\section*{Question}

I have a model dielectric film of the SiCN kind, $L=3$~nm thick, between two metal electrodes. I assume a static relative permittivity $\varepsilon_s=5.0$ and an optical one $\varepsilon_\infty=3.5$. The optical value contains the electronic polarisation alone; the static value contains the displacement of the ions as well.

An electron crosses the film at right angles to the electrodes. I assume a constant kinetic energy of 2~eV, the free-electron mass, and a polar vibration of the ions with $\hbar\omega_L=0.1$~eV. By how much do the image charges lower the barrier at the middle of the film, and does anything of this reduction remain when no field is applied?

\section*{Answer}

In the fast-electron limit, in which the ions do not move during the passage, the reduction at the midplane is
\begin{equation}
\Delta=\frac{q^2\ln 2}{4\pi\varepsilon_0\varepsilon_\infty L}=95.1\ \text{meV},
\label{eq:answer}
\end{equation}
and it remains in full at zero applied field. Here $q>0$ is the elementary charge, the electron carries $-q$, and $\Delta>0$ means a lower barrier. The reference is the barrier height $\Phi_0$ without image charges, kept the same in both calculations below. The electrodes are ideal conductors that respond without delay, and the electron is treated as a classical point charge.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong. Its result must not be used.}

Repeated reflection of the electron in the two electrodes puts images at distances $L,2L,3L,\dots$ on either side, with alternating sign. Half the charge times the potential of the images gives the energy
\begin{equation}
W=-\frac{q^2}{4\pi\varepsilon L}\left(1-\frac12+\frac13-\cdots\right)=-\frac{q^2\ln2}{4\pi\varepsilon L}.
\label{eq:w}
\end{equation}
The film is an insulator and no alternating voltage is applied, so the attempt sets
\begin{equation}
\varepsilon=\varepsilon_0\varepsilon_s .
\label{eq:slip}
\end{equation}
It obtains
\begin{equation}
\Delta_{\text{wrong}}=\frac{q^2\ln2}{4\pi\varepsilon_0\varepsilon_sL}=66.5\ \text{meV}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Make the ions heavier and leave the forces between them as they are. Let $u$ be the amplitude of one spatial component of the ionic displacement, with effective mass $M$ and force constant $K$. It obeys
\begin{equation}
M\ddot u+Ku=Kf(t),\qquad \omega_L=\sqrt{K/M},
\label{eq:ion}
\end{equation}
where $f(t)$ is the displacement that the force at time $t$ would produce if it were held steady. In a steady state $u=f$, and $M$ has dropped out. So $\varepsilon_s$ does not depend on the ionic mass, and neither does $\Delta_{\text{wrong}}$.

In the limit $M\to\infty$, however, the ions do not move at all during the passage. The attempt still credits them with their full static screening. That contradiction gives it away.

\subsection*{The faulty line}

The faulty line is \eqref{eq:slip}. The absence of an alternating voltage says nothing about how fast the field of the electron itself changes at the ions. The time scale that matters is the time the electron takes to reach the midplane,
\begin{equation}
t_m=\frac{L}{2v},\qquad v=\sqrt{\frac{2E_k}{m_e}},
\end{equation}
where $E_k$ is the kinetic energy and $m_e$ the electron mass. For the assumed values $t_m=1.79$~fs, and $\omega_Lt_m=0.272$.

\subsection*{The mended derivation}

\textbf{Step 1: the permittivity.} Let the ions be at rest and undisplaced when the electron enters at $t=0$. The solution of \eqref{eq:ion} is then
\begin{equation}
u(t)=\omega_L\int_0^t\sin[\omega_L(t-t')]\,f(t')\,dt'.
\end{equation}
Let $f_{\max}$ be the largest value of $|f|$ during the passage. Since $|\sin z|\le z$ for $z\ge0$,
\begin{equation}
\frac{|u(t_m)|}{f_{\max}}\le\omega_L^2\int_0^{t_m}(t_m-t')\,dt'=\frac{(\omega_Lt_m)^2}{2}.
\label{eq:bound}
\end{equation}
For the assumed values the right-hand side is 0.0369. By the time the electron is at the midplane, each ionic amplitude has reached at most this fraction of the static displacement belonging to its strongest drive.

The fast-electron limit is $\omega_Lt_m\to0$. In it the ions stay where they were, and the electronic polarisation, taken to follow without lag, does all the screening. The permittivity is therefore
\begin{equation}
\varepsilon=\varepsilon_0\varepsilon_\infty .
\label{eq:right}
\end{equation}

\textbf{Step 2: the image sum.} Put the electrodes at $x=0$ and $x=L$, both at zero potential, and a charge $Q$ at $x=L/2$. The images have charge $(-1)^nQ$ and sit at $x=L/2+nL$, with $n=\pm1,\pm2,\dots$ Their potential at the position of $Q$ is
\begin{equation}
\varphi_{\text{im}}=\frac{2Q}{4\pi\varepsilon L}\sum_{n=1}^{\infty}\frac{(-1)^n}{n}=-\frac{2Q\ln2}{4\pi\varepsilon L}.
\label{eq:phi}
\end{equation}

The series converges conditionally, so the order of its terms needs a reason. Keep the images with $|n|\le N$. On each electrode all charges then cancel in mirror pairs except one, which lies at a distance $(N+\tfrac12)L$. The potential left on the electrodes is at most $|Q|/[4\pi\varepsilon(N+\tfrac12)L]$ in magnitude. By the maximum principle for harmonic functions, the error inside the film is no larger, and it vanishes as $N\to\infty$.

\textbf{Step 3: the energy.} The image potential is proportional to the charge. Building up the charge from $0$ to $Q=-q$ therefore costs
\begin{equation}
W=\int_0^{Q}\left(-\frac{2Q'\ln2}{4\pi\varepsilon L}\right)dQ'=-\frac{q^2\ln2}{4\pi\varepsilon L}.
\end{equation}
With \eqref{eq:right} and $\Delta=-W$ this is \eqref{eq:answer}.

\textbf{Step 4: a check without images.} Resolve the potential per unit charge into waves along the electrodes with wave number $k$. Each component satisfies
\begin{equation}
g''-k^2g=-\frac{1}{\varepsilon}\,\delta\!\left(x-\frac L2\right),\qquad g(0)=g(L)=0,
\end{equation}
and its value at the midplane is $\tanh(kL/2)/(2\varepsilon k)$. Without electrodes it would be $1/(2\varepsilon k)$. Integrating the difference with the weight $k\,dk/(2\pi)$ gives
\begin{equation}
\frac{\varphi_{\text{im}}}{Q}=-\frac{1}{4\pi\varepsilon}\int_0^\infty\left[1-\tanh\frac{kL}{2}\right]dk=-\frac{2\ln2}{4\pi\varepsilon L},
\end{equation}
in agreement with \eqref{eq:phi}.

\textbf{Step 5: the applied field.} Let a uniform field push the electron towards larger $x$ with force $qF$. By superposition the barrier at the midplane is
\begin{equation}
U(L/2)=\Phi_0-\frac{qFL}{2}-\Delta .
\end{equation}
The last term does not contain $F$. At $F=0$ the barrier is still lowered by $\Delta$.

\subsection*{The size of the error}

For the model film the two results differ by
\begin{equation}
\Delta-\Delta_{\text{wrong}}=\frac{q^2\ln2}{4\pi\varepsilon_0L}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)=28.5\ \text{meV}.
\end{equation}
Relative to the mended value, the shortfall is
\begin{equation}
\frac{\Delta-\Delta_{\text{wrong}}}{\Delta}=1-\frac{\varepsilon_\infty}{\varepsilon_s},
\end{equation}
which is 30\% here. In the fast-electron limit, the static permittivity makes the barrier at the midplane too high by 28.5 meV. Put as a length, the wrong value is the one that \eqref{eq:answer} gives for a film of thickness $L\varepsilon_s/\varepsilon_\infty=4.29$~nm instead of 3~nm.

The plot below shows the reduction at the midplane against the film thickness in the fast-electron limit, together with the wrong result, for fixed $\varepsilon_\infty=3.5$ and $\varepsilon_s=5.0$. The horizontal line at 66.5 meV meets the wrong curve at 3 nm, but the correct one only at 4.29 nm. Both reductions fall as the film gets thicker, and the gap between them narrows.

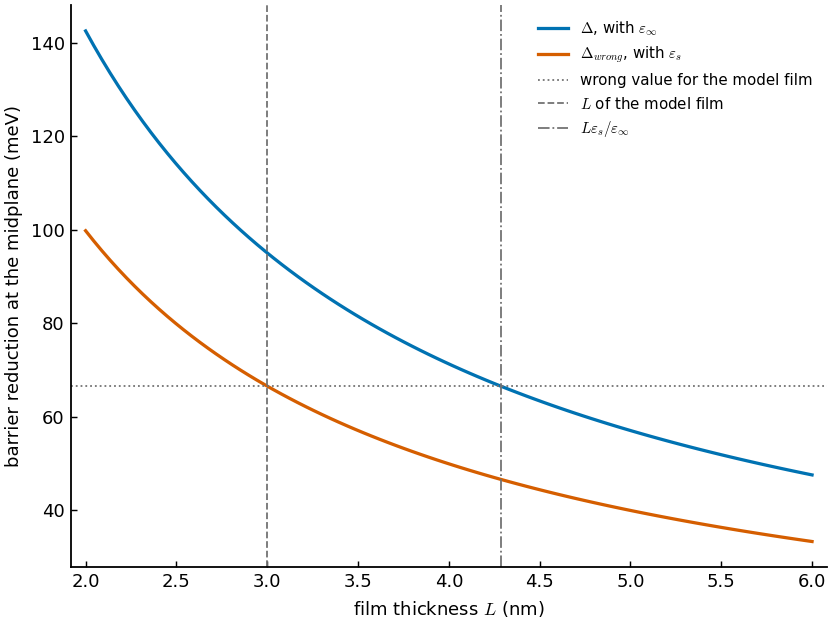

